Nested dissection: how dimension sets the cost

Premises

Let H and S be the real symmetric Hamiltonian and overlap matrices in a localised basis, with S positive definite. We want the entries of the Green's function G = A⁻¹, where A = H − zS, at the positions where A is nonzero, for one energy z with Im z ≠ 0. A Fermi operator written as a sum over poles repeats this work once per pole.

(a) The sites fill a box in d = 1, 2 or 3 dimensions, with open boundaries and ℓ − 1 sites along each axis, where ℓ = 2^k. Each site carries b orbitals, called unknowns.

(b) Orbitals on the same site, or on sites one step apart along one axis, are coupled. Sites whose indices differ by 2 or more along any axis are uncoupled. Diagonal neighbours may be either.

(c) One operation is one complex multiply-add, free of rounding. An entry that has been updated counts as nonzero, whatever its value.

We measure size by N = ℓ^d. The true number of sites is N₀ = (ℓ − 1)^d, and N₀/N tends to 1. Orders of growth refer to large ℓ at fixed b.

Step 1. Eliminate one unknown

We factorise A = L D Lᵀ, with L unit lower triangular and D diagonal. Eliminating unknown p sets D_p = A_pp and L_ip = A_ip/D_p, using the current entries, and updates the remaining matrix:

A_in → A_in − L_ip A_pn.   (1)

Any order of elimination is allowed. For a nonzero complex vector x, Im(x†Ax) = −(Im z) x†Sx ≠ 0. Applied to vectors confined to a leading block, this shows that every leading block is nonsingular. The pivots D_p are ratios of successive leading determinants, so none vanishes.

Predict: if p is coupled to m remaining unknowns, how many entries does (1) change?

It changes one entry for each pair of those unknowns, diagonal included. By symmetry this takes m(m + 1)/2 operations. The column stores m + 1 numbers, so the storage count also bounds its m divisions.

The m neighbours are now all coupled to one another. Repeating this argument gives the fill rule: two remaining unknowns are coupled if and only if they were coupled at the start or are joined by a path through eliminated unknowns.

Step 2. Eliminate a block

Suppose s unknowns are coupled among themselves and to t further unknowns. Together these form a front of size f = s + t, which we treat as dense. During the s eliminations, m runs from f − 1 down to t.

Predict: what do the two counts add up to?

With g(m) = (m³ − m)/6 we have m(m + 1)/2 = g(m + 1) − g(m), so the operations telescope to g(f) − g(t). The storage is an arithmetic series. The two counts are

τ(s, t) = (f³ − t³ − s)/6,
ε(s, t) = s(s + 1)/2 + st.   (2)

A dense factorisation of the whole matrix is the case s = bN₀, t = 0, with operations of order N³ and storage of order N².

Step 3. Choose the order

Take a box with λ − 1 sites per side, starting from λ = ℓ. Its separator is the union of its d central cuts: a point, a cross of two lines, or three planes. Removing the separator leaves 2^d child boxes with λ/2 − 1 sites per side, and by (b) these are mutually uncoupled. Nested dissection eliminates the children first, each by the same rule, and the separator last. The recursion ends at λ = 2, where the box is a single site.

Predict: when a separator's turn comes, which remaining unknowns can it be coupled to?

Call the layer of sites just outside a box, corners included, its shell. A child's shell lies in its parent's separator and shell. By induction, every shell site within the sample belongs to an enclosing separator and is eliminated later. By (b), any path leaving the box must meet the shell. The fill rule therefore confines the front to the separator and the shell:

s = b[(λ − 1)^d − (λ − 2)^d],
f ≤ b[(λ + 1)^d − (λ − 2)^d].

For d = 1, 2, 3 in turn, s/b equals 1, 2λ − 3 and 3λ² − 9λ + 7, while f/b is at most 3, 6λ − 3 and 9λ² − 9λ + 9. For λ ≥ 2 all three cases obey

s ≤ σ and f ≤ 3σ, with σ = b d λ^(d−1).   (3)

The top separator thus has a size of order N^((d−1)/d).

Step 4. Write the recurrence

By (3), a front has at most σ pivots, and its values of m are at most 3σ − 1, 3σ − 2, and so on. Its operations are therefore at most τ(σ, 2σ) < 19σ³/6. It has at most σ columns of at most 3σ entries, so its storage is at most 3σ².

Let T and E be the sums of these two bounds over all boxes.

Predict: how does T for a box relate to T for its children?

There are 2^d children of size N/2^d, plus one front with λ = N^(1/d). Hence

T(N) = 2^d T(N/2^d) + c N^(3(d−1)/d),
E(N) = 2^d E(N/2^d) + c′ N^(2(d−1)/d),   (4)

with c = (19/6)(bd)³ and c′ = 3(bd)². The value N = 1 describes an empty box, so T(1) = E(1) = 0.

Step 5. Sum over levels

Number the levels j = 0, …, k − 1 from the top. Level j contains 2^(jd) boxes with λ = ℓ/2^j. Each contributes a constant times λ^γ, where γ = 3(d − 1) for operations and γ = 2(d − 1) for storage. Apart from that constant, the total is

Σ_j 2^(jd) (ℓ/2^j)^γ = ℓ^γ Σ_j ρ^j, with ρ = 2^(d−γ).

Predict: in each dimension, does the largest contribution to the bounds T and E come from the many small separators or from the single large one?

For operations, ρ = 2, 1/2 and 1/8 when d = 1, 2 and 3. In the bound T, the bottom level therefore contributes most in one dimension, and the top level in two and three. For storage, ρ = 2, 1 and 1/2, so in two dimensions all levels contribute equally to the bound E.

The geometric sum equals (ℓ^γ − ℓ^d)/(1 − ρ) for ρ ≠ 1, and ℓ^d log₂ℓ for ρ = 1. Substituting ℓ = N^(1/d) gives

d = 1: T = c(N − 1), E = c′(N − 1);
d = 2: T = 2c(N^(3/2) − N), E = (c′/2) N log₂N;
d = 3: T = (8c/7)(N² − N), E = 2c′(N^(4/3) − N).   (5)

Step 6. Show that these orders are reached

Predict: we treated every front as dense. Could the true counts for this ordering grow more slowly than (5)?

Take a box with λ ≥ 4 and one of its children. The child is connected, and one of its faces touches

u = b(λ/2 − 1)^(d−1) ≥ b(λ/4)^(d−1)

unknowns of the separator. Once the child is eliminated, the fill rule couples all u to one another. By (2), eliminating them takes at least (u³ − u)/6 operations and stores more than u²/2 numbers.

For d = 2 and 3, the top box alone then needs operations of order N^(3/2) and N². For d = 3 it also needs storage of order N^(4/3). For d = 2, each of the k − 1 levels with λ ≥ 4 stores more than b²ℓ²/32 numbers, which supplies the logarithm. For d = 1, the remaining unknowns stay connected, so every pivot but the last has m ≥ 1 and both counts grow at least as N.

Under premises (a) to (c), the operations therefore grow as N, N^(3/2) and N², and the storage as N, N log N and N^(4/3), for d = 1, 2 and 3.

Step 7. Pass from the factors to G

Predict: does finding the wanted entries of G raise these powers?

From A = L D Lᵀ we get GL = (Lᵀ)⁻¹D⁻¹, which is upper triangular with diagonal entries 1/D_p. Let C be the set of the m later unknowns coupled to pivot p. Column p of this identity reads

G_ip = −Σ_(n∈C) G_in L_np for i in C,
G_pp = 1/D_p − Σ_(n∈C) G_pn L_np.   (6)

Work backwards from the last pivot, using the symmetry of G. Any two members i and n of C were coupled by (1), so G_in has already been found. Equation (6) takes m² + m operations, twice the count of Step 1, and yields G wherever L + Lᵀ is nonzero, which includes all nonzero positions of A. Factorisation and inversion together cost three times the factorisation, and the powers are unchanged.

Step 8. Treat wires and slabs

Predict: what replaces b if a whole cross-section or column of sites is merged into one site?

For a wire with M sites per cross-section, merging gives a chain with b replaced by bM and with ℓ = N/M. The d = 1 line of (5) becomes

T < (19/6) b³ N M², E < 3b² N M.   (7)

Step 6, with u = bM in each of ℓ/2 − 1 boxes, shows that this slice-by-slice dissection does cost of order NM².

A square cross-section can itself be dissected. Let it have μ − 1 sites per side, with μ ≤ ℓ a power of 2, and measure it by M = μ². Stop the transverse cuts when the pieces are cubes. There are ℓ/μ = N/M^(3/2) cubes and one cut fewer. Each cut costs less than (19/6)(bM)³, and by (5) each cube costs less than (8c/7)M³, with c taken for d = 3. This ordering lowers the bound to order b³NM^(3/2). Both orderings are linear in N at fixed M.

For a slab of w layers, merge each column of w sites. This gives a plane with b replaced by B = bw and with ℓ² = N/w. The d = 2 line of (5) becomes

T = (152/3) B³(ℓ³ − ℓ²) < (152/3) b³ (Nw)^(3/2),
E = 6b² N w log₂(N/w).   (8)

Step 6 applies to the top separator with u = B(ℓ/2 − 1), however the four quadrants are ordered internally. Dissecting the columns therefore cannot lower the order (Nw)^(3/2). Setting w = N^(1/3) recovers the three-dimensional order N².

Illustration: a ten-layer platinum slab

Platinum is face-centred cubic (as compiled by Li, 2021). Take w = 10 close-packed layers with open edges. As a model, assume b = 9 orbitals per atom and coupling between nearest neighbours, with none beyond. The counts below belong to this model.

Choose primitive vectors a₁, a₂, a₃ of equal length at 60° to one another, with a₁ and a₂ in a layer. The twelve nearest neighbours lie at ±a₁, ±a₂, ±a₃, ±(a₁ − a₂), ±(a₁ − a₃) and ±(a₂ − a₃). No index changes by more than 1, so premise (b) holds, with B = 90 unknowns per column.

Predict: the bound (8) gives every box a complete shell. Which boxes have less?

The top box has no shell. Level j ≥ 1 has three kinds of box:

4 corner boxes, each with λ² − (λ − 1)² = 2λ − 1 shell columns;
4(2^j − 2) edge boxes, each with λ(λ + 1) − (λ − 1)² = 3λ − 1;
(2^j − 2)² interior boxes, each with (λ + 1)² − (λ − 1)² = 4λ.

With λ = ℓ/2^j and s = B(2λ − 3), the count for dense fronts is

T_front = τ(B(2ℓ − 3), 0) + Σ_(j=1…k−1) [4τ(s, B(2λ − 1)) + 4(2^j − 2) τ(s, B(3λ − 1)) + (2^j − 2)² τ(s, 4Bλ)].   (9)

Replacing τ by ε gives the storage E_front.

For large ℓ, keep the terms in λ³. Then (f³ − t³)/(Bλ)³ is 2³ for the top box, and 4³ − 2³, 5³ − 3³ and 6³ − 4³ for the three kinds of box. The dropped terms are of order ℓ² per level, hence ℓ² log ℓ in all. Collecting powers of 2^j gives

T_front/(Bℓ)³ → (1/6)[8 + Σ_(j≥1) 8^(−j)(152·4^j − 216·2^j + 48)] = 332/21.

Since (Bℓ)³ = b³(Nw)^(3/2), the large-slab count is 15.8 b³(Nw)^(3/2). At finite size, (9), (8) and the dense count of Step 2 give these operations:

ℓ = 32, 9610 atoms: T_front = 2.26 × 10¹¹, bound 1.17 × 10¹², dense 1.08 × 10¹⁴.
ℓ = 64, 39690 atoms: T_front = 2.25 × 10¹², bound 9.53 × 10¹², dense 7.60 × 10¹⁵.
ℓ = 128, 161290 atoms: T_front = 2.05 × 10¹³, bound 7.69 × 10¹³, dense 5.10 × 10¹⁷.

Predict: by what factor should each doubling of ℓ multiply T_front?

Doubling ℓ quadruples N, so the limiting factor is 4^(3/2) = 8, against 4³ = 64 for dense factorisation. The two doublings above give 9.97 and 9.07, the second being closer to the limit.

How quickly does T_front approach its large-slab form, and how far does it fall below the dense count? The plot shows the three values of T_front against ℓ on logarithmic axes, at fixed w = 10 and b = 9, together with the dense count, the bound (8) and the large-slab count 15.8 (Bℓ)³. The points approach the large-slab line from below and the bound runs nearly parallel above it, while the dense count, growing as ℓ⁶ rather than ℓ³, pulls steadily away.

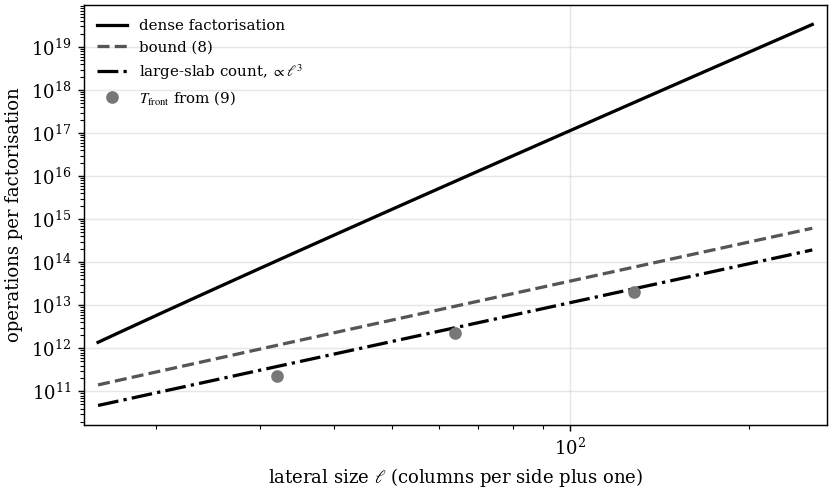

For the slab of 39690 atoms, the factors occupy 9.56 × 10⁸ complex numbers, against 6.38 × 10¹⁰ for dense storage. Factorisation takes fewer operations than the dense one by a factor of 3370, and the wanted entries of G cost at most 3T_front = 6.76 × 10¹² operations per pole.